\section*{Walker breakdown of a field-driven domain wall}

A magnetic field pushes a domain wall along a track, and up to a threshold the wall settles into uniform motion. This guide derives the threshold field $H_W$ and the wall speed $v_W$ reached there. At each stop marked \textbf{Predict}, cover the lines below and commit to an answer before reading on.

\subsection*{1. Premises and conventions}

The track runs along $x$ and is treated as infinitely long. The magnetization is $M_s\mathbf m(x,t)$ with $|\mathbf m|=1$, uniform over the cross-section. A right-handed triad $\mathbf e_1,\mathbf e_2,\mathbf e_3$ has $\mathbf e_3$ along the easy axis, and
\begin{equation}
\mathbf m=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta).
\end{equation}
The premises are these.

\begin{enumerate}
\item The energy per unit cross-section is
\begin{equation}
E=\int\!\Big\{A\big[(\partial_x\theta)^2+\sin^2\!\theta\,(\partial_x\phi)^2\big]+K\sin^2\!\theta+K_D\sin^2\!\theta\sin^2\!\phi-\mu_0M_sH\cos\theta\Big\}dx .
\label{energy}
\end{equation}
Here $A$ is the exchange stiffness, $K>0$ the easy-axis constant and $K_D>0$ the transverse anisotropy constant, which makes $\mathbf e_2$ the harder of the two transverse directions. Magnetostatic energy enters through the local constants $K$ and $K_D$. There is no Dzyaloshinskii--Moriya interaction (DMI), no pinning and no electric current. The field $H\ge 0$ points along $+\mathbf e_3$.
\item The motion follows the Landau--Lifshitz--Gilbert equation without thermal torques,
\begin{equation}
\dot{\mathbf m}=-\gamma_0\,\mathbf m\times\mathbf H_{\rm eff}+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad
\mathbf H_{\rm eff}=-\frac{1}{\mu_0M_s}\frac{\delta E}{\delta\mathbf m},
\label{llg}
\end{equation}
with damping $\alpha>0$ and $\gamma_0=\mu_0|\gamma|$, so that $\gamma_0$ times a field in A/m is an angular frequency.
\item The wall keeps a rigid shape. Its state is given by a position $q(t)$ and one angle $\phi(t)$ common to the whole wall:
\begin{equation}
\theta(x,t)=2\arctan e^{\xi},\qquad \xi=\frac{x-q(t)}{\Delta},\qquad \Delta=\sqrt{A/K}.
\label{profile}
\end{equation}
\end{enumerate}

The transverse anisotropy field is defined as
\begin{equation}
H_K=\frac{2K_D}{\mu_0M_s}.
\end{equation}
The profile has $\theta\to0$ far to the left and $\theta\to\pi$ far to the right. The domain parallel to the field is therefore on the left, and $\dot q>0$ means that it grows.

\subsection*{2. The equation of motion in angles}

Let $\mathbf e_\theta$ and $\mathbf e_\phi$ be the unit vectors of increasing $\theta$ and $\phi$, with $\mathbf m\times\mathbf e_\theta=\mathbf e_\phi$ and $\mathbf m\times\mathbf e_\phi=-\mathbf e_\theta$. Then $\dot{\mathbf m}=\dot\theta\,\mathbf e_\theta+\sin\theta\,\dot\phi\,\mathbf e_\phi$. The field components are
\begin{equation}
H_\theta=-\frac{1}{\mu_0M_s}\frac{\delta E}{\delta\theta},\qquad
H_\phi=-\frac{1}{\mu_0M_s\sin\theta}\frac{\delta E}{\delta\phi}.
\end{equation}
Inserting these in \eqref{llg} and sorting by component gives
\begin{align}
\dot\theta+\alpha\sin\theta\,\dot\phi&=-\frac{\gamma_0}{\mu_0M_s\sin\theta}\frac{\delta E}{\delta\phi},\label{comp1}\\
\sin\theta\,\dot\phi-\alpha\dot\theta&=\frac{\gamma_0}{\mu_0M_s}\frac{\delta E}{\delta\theta}.\label{comp2}
\end{align}

\textbf{Predict.} Set $\alpha=0$. Which energy term can then move the wall, given that motion requires $\dot\theta\ne0$?

By \eqref{comp1}, $\dot\theta$ comes from the dependence of the energy on $\phi$. The Zeeman term has no such dependence, while the $K_D$ term does. The field turns $\phi$, and the transverse anisotropy then converts the tilt into motion.

\subsection*{3. Properties of the profile}

From \eqref{profile}, with $\tan(\theta/2)=e^\xi$,
\begin{equation}
\sin\theta=\frac{2e^\xi}{1+e^{2\xi}}=\frac{1}{\cosh\xi},\qquad
\cos\theta=\frac{1-e^{2\xi}}{1+e^{2\xi}}=-\tanh\xi .
\end{equation}
Differentiating the arctangent gives $d\theta/d\xi=2e^\xi/(1+e^{2\xi})=\sin\theta$. Hence
\begin{equation}
\partial_x\theta=\frac{\sin\theta}{\Delta},\qquad
\partial_x^2\theta=\frac{\sin\theta\cos\theta}{\Delta^2},\qquad
\dot\theta=-\frac{\dot q}{\Delta}\sin\theta .
\label{derivs}
\end{equation}
Two integrals over the track will be needed:
\begin{equation}
\int\sin^2\!\theta\,dx=\Delta\int_{-\infty}^{\infty}\frac{d\xi}{\cosh^2\xi}=2\Delta,\qquad
\int\sin^2\!\theta\cos\theta\,dx=0 .
\label{ints}
\end{equation}
The second vanishes because its integrand is odd in $\xi$.

\subsection*{4. Two equations for two coordinates}

\textbf{First equation.} Since $\phi$ is uniform, the exchange term contributes nothing to the variation with respect to $\phi$, and
\begin{equation}
\frac{\delta E}{\delta\phi}=2K_D\sin^2\!\theta\sin\phi\cos\phi=K_D\sin^2\!\theta\sin2\phi .
\end{equation}
Put this and $\dot\theta$ from \eqref{derivs} into \eqref{comp1}. Every term carries one factor $\sin\theta$, which cancels:
\begin{equation}
\frac{\dot q}{\Delta}-\alpha\dot\phi=\frac{\gamma_0H_K}{2}\sin2\phi .
\label{q1}
\end{equation}
The factor $1/2$ arises because $K_D/(\mu_0M_s)=H_K/2$.

\textbf{Second equation.} For uniform $\phi$,
\begin{equation}
\frac{\delta E}{\delta\theta}=-2A\,\partial_x^2\theta+2(K+K_D\sin^2\!\phi)\sin\theta\cos\theta+\mu_0M_sH\sin\theta .
\end{equation}
With $A/\Delta^2=K$, the exchange term cancels the $K$ term. Equation \eqref{comp2} becomes
\begin{equation}
\sin\theta\Big(\dot\phi+\frac{\alpha\dot q}{\Delta}\Big)=\gamma_0H\sin\theta+\gamma_0H_K\sin^2\!\phi\,\sin\theta\cos\theta .
\label{local}
\end{equation}

\textbf{Predict.} The last term has a different shape in $x$ from the others. What does it do to a wall whose width is held fixed?

A rigid wall has $q$ as its degree of freedom in $\theta$. The rigid-width premise therefore requires \eqref{local} to hold after projection onto a displacement of the wall, that is, after multiplication by $\partial_x\theta=\sin\theta/\Delta$ and integration over $x$. By \eqref{ints} the last term drops out. The remaining terms share the factor $\int\sin^2\!\theta\,dx/\Delta=2$, so
\begin{equation}
\dot\phi+\frac{\alpha\dot q}{\Delta}=\gamma_0H .
\label{q2}
\end{equation}
Equations \eqref{q1} and \eqref{q2} are the one-dimensional model.

\subsection*{5. Separating the tilt from the motion}

To eliminate $\dot q$, multiply \eqref{q1} by $\alpha$ and subtract it from \eqref{q2}:
\begin{equation}
(1+\alpha^2)\dot\phi=\gamma_0\Big(H-\frac{\alpha H_K}{2}\sin2\phi\Big).
\label{phidot}
\end{equation}
To eliminate $\dot\phi$, multiply \eqref{q2} by $\alpha$ and add it to \eqref{q1}:
\begin{equation}
(1+\alpha^2)\frac{\dot q}{\Delta}=\gamma_0\Big(\alpha H+\frac{H_K}{2}\sin2\phi\Big).
\label{qdot}
\end{equation}
The angle thus obeys a closed equation of its own, and the velocity follows from the angle.

\textbf{Predict.} Steady motion means constant $\phi$. For which fields can the right-hand side of \eqref{phidot} vanish?

\subsection*{6. Steady motion and its end}

Setting $\dot\phi=0$ in \eqref{phidot} gives
\begin{equation}
\sin2\phi=\frac{H}{H_W},\qquad \boxed{H_W=\frac{\alpha H_K}{2}=\frac{\alpha K_D}{\mu_0M_s}} .
\label{HW}
\end{equation}
Since a sine cannot exceed 1, a steady angle exists if and only if $H\le H_W$. Equation \eqref{q2} with $\dot\phi=0$ then gives the steady velocity
\begin{equation}
v=\frac{\gamma_0\Delta H}{\alpha},\qquad 0\le H\le H_W .
\label{v}
\end{equation}
At the end of this range, insertion of $H_W$ yields
\begin{equation}
\boxed{v_W=\frac{\gamma_0\Delta H_W}{\alpha}=\frac{\gamma_0\Delta H_K}{2}} .
\label{vW}
\end{equation}

\textbf{Predict.} Double the damping at fixed $\Delta$ and $H_K$. What happens to $H_W$ and to $v_W$?

The field $H_W$ doubles and $v_W$ stays the same. Equation \eqref{q1} shows why: at constant $\phi$ the velocity is $(\gamma_0\Delta H_K/2)\sin2\phi$, whose largest value contains no damping.

\textbf{Stability.} For $0\le H<H_W$, two steady angles lie in each interval of length $\pi$. Write $\phi=\phi_s+\varepsilon$ and expand \eqref{phidot} to first order:
\begin{equation}
(1+\alpha^2)\dot\varepsilon=-2\gamma_0H_W\cos(2\phi_s)\,\varepsilon .
\end{equation}
The solution with $\cos2\phi_s>0$ is stable, and the one with $\cos2\phi_s<0$ is unstable. A wall that starts at $\phi=0$ turns towards the stable angle
\begin{equation}
\phi_s=\tfrac12\arcsin(H/H_W).
\label{phis}
\end{equation}
As $H$ rises to $H_W$, the two solutions merge at $\phi=\pi/4$. There, with $\phi=\pi/4+\varepsilon$, equation \eqref{phidot} reads $(1+\alpha^2)\dot\varepsilon=2\gamma_0H_W\sin^2\varepsilon$. The angle approaches $\pi/4$ from below, but a small positive displacement grows.

The curve for $H=H_W/2$ crosses zero twice, falling through the stable angle and rising through the unstable one; the curve for $H=H_W$ only touches zero, at $\phi=\pi/4$, and the curve for $H=3H_W/2$ stays above it. Plotted is the turning rate from \eqref{phidot} over one period of $\phi$, with each field held fixed. In the scaled form $(1+\alpha^2)\dot\phi/(\gamma_0H_W)=H/H_W-\sin2\phi$, the ratio $H/H_W$ is the only parameter.

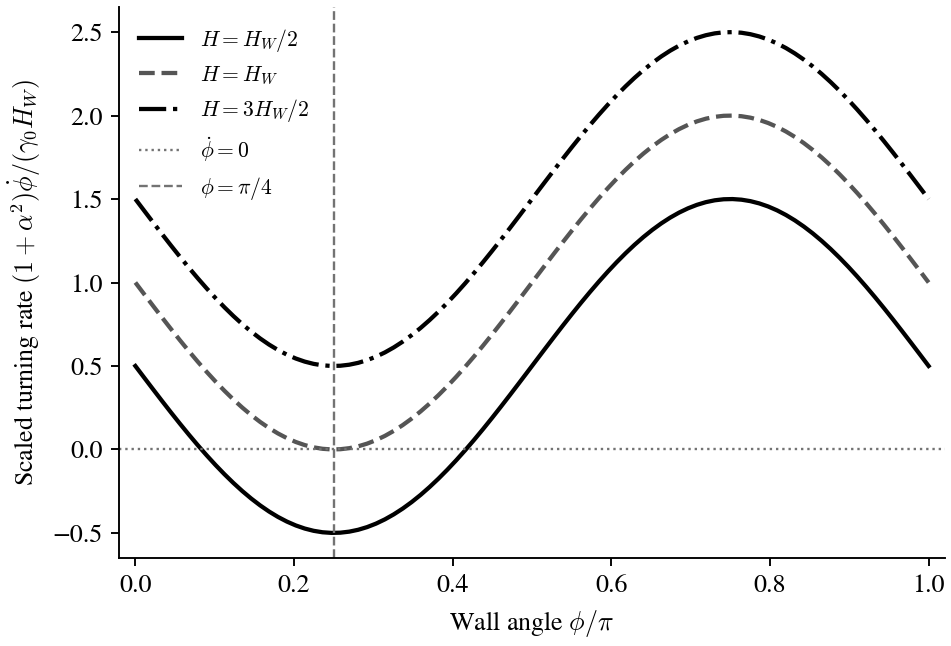

\subsection*{7. A check by energy}

Up to a constant, insertion of the profile in \eqref{energy} gives $E=-2\mu_0M_sHq+2\Delta K_D\sin^2\!\phi$. The first term arises because a displacement $dq$ reverses the magnetization over a length $dq$; the second uses \eqref{ints}.

\textbf{Predict.} Which sign must $dE/dt$ have at constant $H$?

Differentiate, and replace $\gamma_0H$ by \eqref{q2} and $(\gamma_0H_K/2)\sin2\phi$ by \eqref{q1}:
\begin{align}
\frac{dE}{dt}&=\frac{2\mu_0M_s}{\gamma_0}\Big[-\gamma_0H\dot q+\Delta\frac{\gamma_0H_K}{2}\sin2\phi\;\dot\phi\Big]\nonumber\\
&=\frac{2\mu_0M_s}{\gamma_0}\Big[-\dot q\dot\phi-\frac{\alpha\dot q^2}{\Delta}+\dot q\dot\phi-\alpha\Delta\dot\phi^2\Big]\nonumber\\
&=-\frac{2\alpha\mu_0M_s}{\gamma_0}\Big(\frac{\dot q^2}{\Delta}+\Delta\dot\phi^2\Big)\le0 .
\label{power}
\end{align}
In steady motion the left side is $-2\mu_0M_sHv$ and the right side is $-2\alpha\mu_0M_sv^2/(\gamma_0\Delta)$. For $v\neq0$ their equality returns \eqref{v}.

\subsection*{8. Beyond the threshold}

\textbf{Predict.} For $H>H_W$ the field is stronger. Is the wall faster on average just above the threshold?

The right-hand side of \eqref{phidot} is now positive for every angle, so $\phi$ increases without end. The equations repeat when $\phi$ advances by $\pi$, which takes the time
\begin{equation}
T_p=\frac{1+\alpha^2}{\gamma_0}\int_{-\pi/2}^{\pi/2}\frac{d\phi}{H-H_W\sin2\phi}.
\end{equation}
Substitute $u=\tan\phi$, for which $\sin2\phi=2u/(1+u^2)$ and $d\phi=du/(1+u^2)$, and complete the square:
\begin{equation}
\int_{-\infty}^{\infty}\frac{du}{H(u-H_W/H)^2+(H^2-H_W^2)/H}=\frac{\pi}{\sqrt{H^2-H_W^2}} .
\end{equation}
The mean rate of turning is $\pi/T_p=\gamma_0\sqrt{H^2-H_W^2}/(1+\alpha^2)$. Averaging \eqref{q2} over one period gives
\begin{equation}
\langle\dot q\rangle=\frac{\gamma_0\Delta}{\alpha}\left[H-\frac{\sqrt{H^2-H_W^2}}{1+\alpha^2}\right],\qquad H>H_W .
\label{mean}
\end{equation}
This joins \eqref{v} continuously at $H_W$. Its slope,
\begin{equation}
\frac{d\langle\dot q\rangle}{dH}=\frac{\gamma_0\Delta}{\alpha}\left[1-\frac{H}{(1+\alpha^2)\sqrt{H^2-H_W^2}}\right],
\end{equation}
tends to $-\infty$ as $H$ approaches $H_W$ from above. The mean velocity therefore falls just beyond the threshold, which is the breakdown.

\subsection*{9. Illustration: a model GaMnAs film at low temperature}

Consider a model film of the GaMnAs kind at 10 K, with its easy axis normal to the film. Temperature enters through the material parameters, which are all assumed: $M_s=$ 3 × 10⁴ A/m, $A=$ 10⁻¹³ J/m, $K=$ 4000 J/m$^3$, $K_D=$ 300 J/m$^3$, $\alpha=$ 0.1 and a $g$ factor of 2. The results are those of the model.

With $\gamma_0=\mu_0g\mu_B/\hbar$, where $\mu_B$ is the Bohr magneton, $\gamma_0=$ 2.21 × 10⁵ m/(A\,s). The wall parameter is $\Delta=\sqrt{A/K}=$ 5 nm, and the transverse anisotropy field is $\mu_0H_K=$ 20 mT. Equations \eqref{HW} and \eqref{vW} give

\begin{center}
$\mu_0H_W=$ 1 mT,\qquad $v_W=$ 8.79 m/s.
\end{center}

\textbf{Predict.} Apply first $\mu_0H=$ 0.5 mT and then 2 mT. Which field moves the wall faster on average?

The first field lies below the threshold. By \eqref{phis} the wall settles at $\phi_s=$ 15 degrees, and by \eqref{v} it moves at 4.40 m/s. The second lies above the threshold. The angle turns continually, and \eqref{mean} gives a mean velocity of 2.51 m/s. The weaker field moves the wall faster.